\textbf{Student:} A hexagonal crystal has six valence deformation potentials, $D_1$ to $D_6$. A cubic one has three: $a_v$, $b$ and $d$. How can three numbers fix six for lonsdaleite germanium?

\textbf{Lecturer:} By a premise about structure. In lonsdaleite, successive bilayers stacked along the $c$ axis are turned by a half-turn about $c$, up to the threefold symmetry of each bilayer. So I model the crystal as equal parts of two cubic orientations, both with $[111]$ along $c$, one turned by $\pi$ relative to the other. The premises are:
\begin{itemize}
\item Both orientations feel the same small uniform strain, and the energy response is linear in it.
\item The valence states at $\mathbf k=0$ are an orbital triplet $X,Y,Z$ that rotates like a vector. Spin--orbit coupling is left out.
\item Each orientation responds with the cubic constants, which include any relaxation of atoms inside the cell. The response of the hexagonal crystal is the mean of the two.
\item The crystal-field splitting of the unstrained crystal is a separate constant, added to the strain response.
\end{itemize}

\textbf{Student:} Then fix the signs first. I have seen hole energies used.

\textbf{Lecturer:} We use electron energies, tensor shear strains, and positive strain for extension. With strain $e_{ij}$ on the cubic axes, the Pikus--Bir Hamiltonian is
\begin{equation}
W_{ii}=a_v\,\mathrm{tr}\,e+b\,(3e_{ii}-\mathrm{tr}\,e),\qquad
W_{ij}=\sqrt3\,d\,e_{ij}\quad(i\neq j),
\label{eq:pb}
\end{equation}
with no sum over $i$. On the hexagonal axes, $z$ along $c$, the six constants are defined by
\begin{equation}
\begin{aligned}
H_{ZZ}&=D_1\varepsilon_{zz}+D_2(\varepsilon_{xx}+\varepsilon_{yy}),\\
H_{XX}&=H_{ZZ}+D_3\varepsilon_{zz}+D_4(\varepsilon_{xx}+\varepsilon_{yy})+D_5(\varepsilon_{xx}-\varepsilon_{yy}),\\
H_{YY}&=H_{ZZ}+D_3\varepsilon_{zz}+D_4(\varepsilon_{xx}+\varepsilon_{yy})-D_5(\varepsilon_{xx}-\varepsilon_{yy}),\\
H_{XY}&=2D_5\varepsilon_{xy},\quad H_{XZ}=\sqrt2\,D_6\varepsilon_{xz},\quad H_{YZ}=\sqrt2\,D_6\varepsilon_{yz}.
\end{aligned}
\label{eq:hex}
\end{equation}

\textbf{Student:} My notes use circular states, and there is no $\sqrt2$ beside $D_6$.

\textbf{Lecturer:} It is absorbed by their normalisation. With $u_1=-(X+iY)/\sqrt2$ and $u_2=(X-iY)/\sqrt2$, equation \eqref{eq:hex} gives
\begin{equation}
\langle u_2|H|u_1\rangle=-D_5(\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy}),\qquad
\langle Z|H|u_1\rangle=-D_6(\varepsilon_{xz}+i\varepsilon_{yz}).
\end{equation}

\textbf{Student:} Fine. Now rotate. Must I transform every matrix element separately?

\textbf{Lecturer:} No. Write \eqref{eq:pb} as one formula, again with no sum over $i$:
\begin{equation}
W_{ij}=(a_v-b)\,\mathrm{tr}\,e\,\delta_{ij}+\sqrt3\,d\,e_{ij}+\kappa\,\delta_{ij}e_{ii},
\qquad \kappa=3b-\sqrt3\,d .
\end{equation}
For $i=j$ the terms in $d$ cancel and \eqref{eq:pb} returns. The first two terms keep their form under any rotation, so the last term alone knows where the cubic axes are. Take the rows of $T$ as the hexagonal axes in cubic components:
\begin{equation}
T_x=\frac{(1,1,-2)}{\sqrt6},\qquad T_y=\frac{(-1,1,0)}{\sqrt2},\qquad T_z=\frac{(1,1,1)}{\sqrt3}.
\end{equation}
Both strain and Hamiltonian transform as second-rank tensors. Inserting $e_{ii}=\sum_{rs}T_{ri}T_{si}\varepsilon_{rs}$ gives
\begin{equation}
H_{pq}=(a_v-b)\,\mathrm{tr}\,\varepsilon\,\delta_{pq}+\sqrt3\,d\,\varepsilon_{pq}
+\kappa\sum_{rs}S_{pqrs}\varepsilon_{rs},\qquad
S_{pqrs}=\sum_i T_{pi}T_{qi}T_{ri}T_{si}.
\label{eq:rot}
\end{equation}

\textbf{Student:} I tried that. My $H_{XX}$ contains $-\tfrac{\sqrt2}{3}\kappa\,\varepsilon_{xz}$. Equation \eqref{eq:hex} has no such term, so the rotation does not give the hexagonal Hamiltonian.

\textbf{Lecturer:} Correct, the rotation alone does not. Your term comes from $S_{xxxz}=-1/(3\sqrt2)$, and it belongs to one cubic orientation. The half-turn about $z$ reverses $T_x$ and $T_y$. It multiplies $S_{pqrs}$ by $-1$ for each index $x$ or $y$. With four indices in all, a component changes sign when it has one or three indices $z$, and stays the same otherwise. The mean over the two orientations therefore removes your term and every other one with an odd number of $z$ indices.

\textbf{Student:} And what survives?

\textbf{Lecturer:} Since $T_{zi}^2=1/3$ for each $i$ and the rows are orthonormal, $S_{zzrs}=\delta_{rs}/3$. The in-plane components follow by direct summation:
\begin{equation}
\begin{gathered}
S_{xxxx}=\frac{1+1+16}{36}=\frac12,\qquad S_{yyyy}=\frac{1+1}{4}=\frac12,\\
S_{xxyy}=\frac{1+1}{12}=\frac16,\qquad S_{xxxy}=S_{xyyy}=0 .
\end{gathered}
\end{equation}
All other surviving components follow by permuting indices.

\textbf{Student:} Start with $Z$, then.

\textbf{Lecturer:} Using $\kappa/3=b-d/\sqrt3$,
\begin{equation}
H_{ZZ}=\Bigl(a_v-\frac{d}{\sqrt3}\Bigr)\mathrm{tr}\,\varepsilon+\sqrt3\,d\,\varepsilon_{zz}.
\end{equation}
The coefficient of $\varepsilon_{zz}$ is $D_1$ and that of $\varepsilon_{xx}+\varepsilon_{yy}$ is $D_2$. For $X$, split the in-plane part of the sum as
\begin{equation}
\frac{\varepsilon_{xx}}2+\frac{\varepsilon_{yy}}6
=\frac{\varepsilon_{xx}+\varepsilon_{yy}}3+\frac{\varepsilon_{xx}-\varepsilon_{yy}}6 ,
\end{equation}
and split $\varepsilon_{xx}$ into half the sum plus half the difference. Then
\begin{equation}
H_{XX}=\Bigl(a_v-\frac{d}{\sqrt3}\Bigr)\mathrm{tr}\,\varepsilon
+\frac{\sqrt3\,d}{2}(\varepsilon_{xx}+\varepsilon_{yy})
+\Bigl(\frac{\sqrt3\,d}{2}+\frac{\kappa}{6}\Bigr)(\varepsilon_{xx}-\varepsilon_{yy}).
\end{equation}
Subtracting $H_{ZZ}$ leaves $-\sqrt3\,d\,\varepsilon_{zz}$ for the $D_3$ term and $\tfrac{\sqrt3}{2}d(\varepsilon_{xx}+\varepsilon_{yy})$ for the $D_4$ term. The last bracket is $D_5=b/2+d/\sqrt3$. Exchanging $x$ and $y$ gives $H_{YY}$.

\textbf{Student:} But $D_5$ also sits in $H_{XY}$. What if that gives another value?

\textbf{Lecturer:} Check it. A shear strain enters the sum in \eqref{eq:rot} twice, as $rs$ and $sr$, so
\begin{equation}
\begin{aligned}
H_{XY}&=\Bigl(\sqrt3\,d+\frac{\kappa}{3}\Bigr)\varepsilon_{xy}=\Bigl(b+\frac{2d}{\sqrt3}\Bigr)\varepsilon_{xy}=2D_5\varepsilon_{xy},\\
H_{XZ}&=\Bigl(\sqrt3\,d+\frac{2\kappa}{3}\Bigr)\varepsilon_{xz}=\Bigl(2b+\frac{d}{\sqrt3}\Bigr)\varepsilon_{xz}.
\end{aligned}
\end{equation}
The two values of $D_5$ agree. $H_{YZ}$ has the same coefficient as $H_{XZ}$, and dividing it by $\sqrt2$ gives $D_6$. Together,
\begin{equation}
\boxed{\begin{aligned}
D_1&=a_v+\frac{2d}{\sqrt3}, & D_2&=a_v-\frac{d}{\sqrt3}, & D_3&=-\sqrt3\,d,\\
D_4&=\frac{\sqrt3\,d}{2}, & D_5&=\frac b2+\frac d{\sqrt3}, & D_6&=\sqrt2\,b+\frac d{\sqrt6}.
\end{aligned}}
\label{eq:result}
\end{equation}

\textbf{Student:} Six constants from three should leave three relations.

\textbf{Lecturer:} They do. Eliminating $a_v$, $b$ and $d$ gives
\begin{equation}
D_1-D_2=-D_3=2D_4,\qquad D_3+4D_5=\sqrt2\,D_6 .
\end{equation}

\textbf{Student:} I still distrust the sign of $D_3$. Can I test it without the tensor $S$?

\textbf{Lecturer:} Yes, with axial strain: $\varepsilon_{xx}=\varepsilon_{yy}$ and no shear. Define $\Delta_{\mathrm{cr}}$ as the energy of the $X,Y$ doublet minus that of $Z$. From \eqref{eq:hex} and \eqref{eq:result}, strain changes it by
\begin{equation}
\delta\Delta_{\mathrm{cr}}=D_3\varepsilon_{zz}+2D_4\varepsilon_{xx}
=-\sqrt3\,d\,(\varepsilon_{zz}-\varepsilon_{xx}).
\label{eq:cr}
\end{equation}
On the cubic axes the same strain has equal diagonal elements $e$ and equal off-diagonal elements $s$:
\begin{equation}
e=\frac{2\varepsilon_{xx}+\varepsilon_{zz}}3,\qquad s=\frac{\varepsilon_{zz}-\varepsilon_{xx}}3 .
\end{equation}
Apart from a common shift, \eqref{eq:pb} has $\sqrt3\,d\,s$ in every off-diagonal place. The vector $(1,1,1)$, which is $Z$, has eigenvalue $2\sqrt3\,d\,s$. Vectors normal to it have $-\sqrt3\,d\,s$. The difference, doublet minus $Z$, is $-3\sqrt3\,d\,s$, which is \eqref{eq:cr}.

\textbf{Student:} Now germanium. Suppose a lonsdaleite film is strained in its basal plane by $\varepsilon_{xx}=\varepsilon_{yy}=-0.5\,\%$, with its top face free. I need $\varepsilon_{zz}$ too.

\textbf{Lecturer:} Extend the premise to elasticity: the energy density is the mean over the two orientations, with cubic stiffnesses. Axial strain is unchanged by the half-turn, so both have the same energy density,
\begin{equation}
U=\frac32(C_{11}+2C_{12})e^2+6C_{44}s^2 .
\end{equation}
On the free face the normal stress $\partial U/\partial\varepsilon_{zz}$ vanishes at fixed $\varepsilon_{xx}$. The shear stress there vanishes as well, because the half-turn reverses it while leaving the strain unchanged. Both $e$ and $s$ have derivative $1/3$, so $(C_{11}+2C_{12})e+4C_{44}s=0$, and
\begin{equation}
\varepsilon_{zz}=-\frac{2(C_{11}+2C_{12}-2C_{44})}{C_{11}+2C_{12}+4C_{44}}\,\varepsilon_{xx}.
\end{equation}
For diamond-structure germanium, the values compiled by R\aa sander (2015) are $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa. They give $\varepsilon_{zz}=0.185\,\%$.

\textbf{Student:} And the deformation potentials?

\textbf{Lecturer:} Here I assume round model parameters: $a_v=1$~eV, $b=-2.5$~eV and $d=-5$~eV. Equation \eqref{eq:result} then gives, in eV,
\begin{equation}
\begin{aligned}
D_1&=-4.77, & D_2&=3.89, & D_3&=8.66,\\
D_4&=-4.33, & D_5&=-4.14, & D_6&=-5.58.
\end{aligned}
\end{equation}
From \eqref{eq:cr},
\begin{equation}
\delta\Delta_{\mathrm{cr}}=59.3\ \mathrm{meV}.
\end{equation}

\textbf{Student:} Positive, so basal compression raises the $X,Y$ doublet relative to $Z$.

\textbf{Lecturer:} In this model, yes: $d$ is negative and $\varepsilon_{zz}$ exceeds $\varepsilon_{xx}$. The number is the strain-induced change, to be added to the crystal-field splitting of the unstrained crystal.

The energy shift of the $X,Y$ doublet is compared here with that of $Z$ as the basal strain varies, each measured from its own unstrained level. The top face stays free, the stiffnesses are those above, and $a_v=1$~eV, $b=-2.5$~eV and $d=-5$~eV are held fixed. Under compression the doublet rises while $Z$ falls, under extension the reverse happens, and in both cases $Z$ moves further, so most of $\delta\Delta_{\mathrm{cr}}$ comes from $Z$.

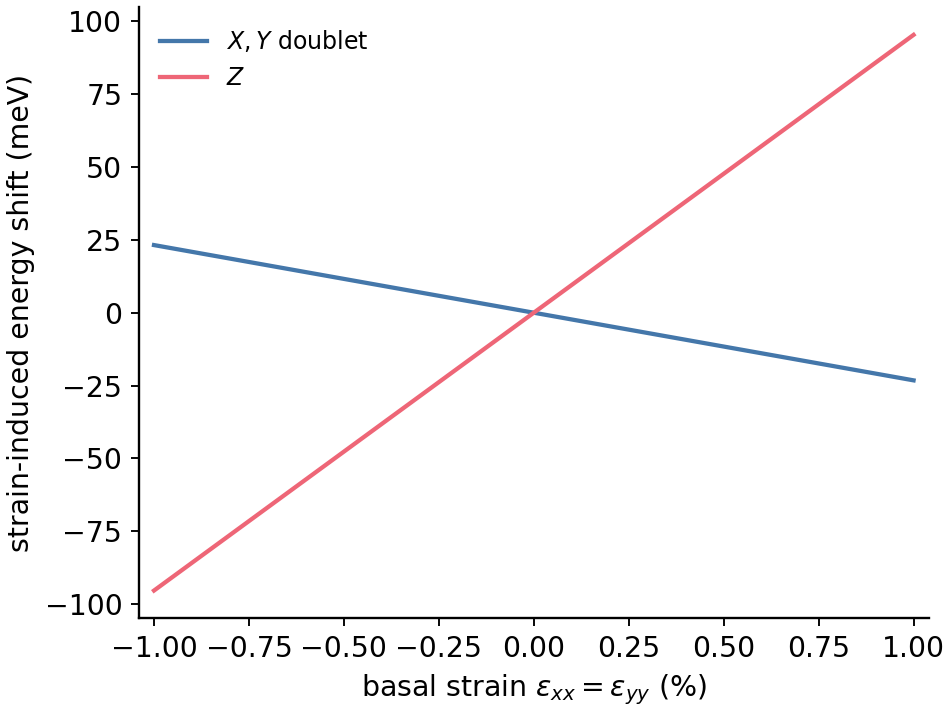

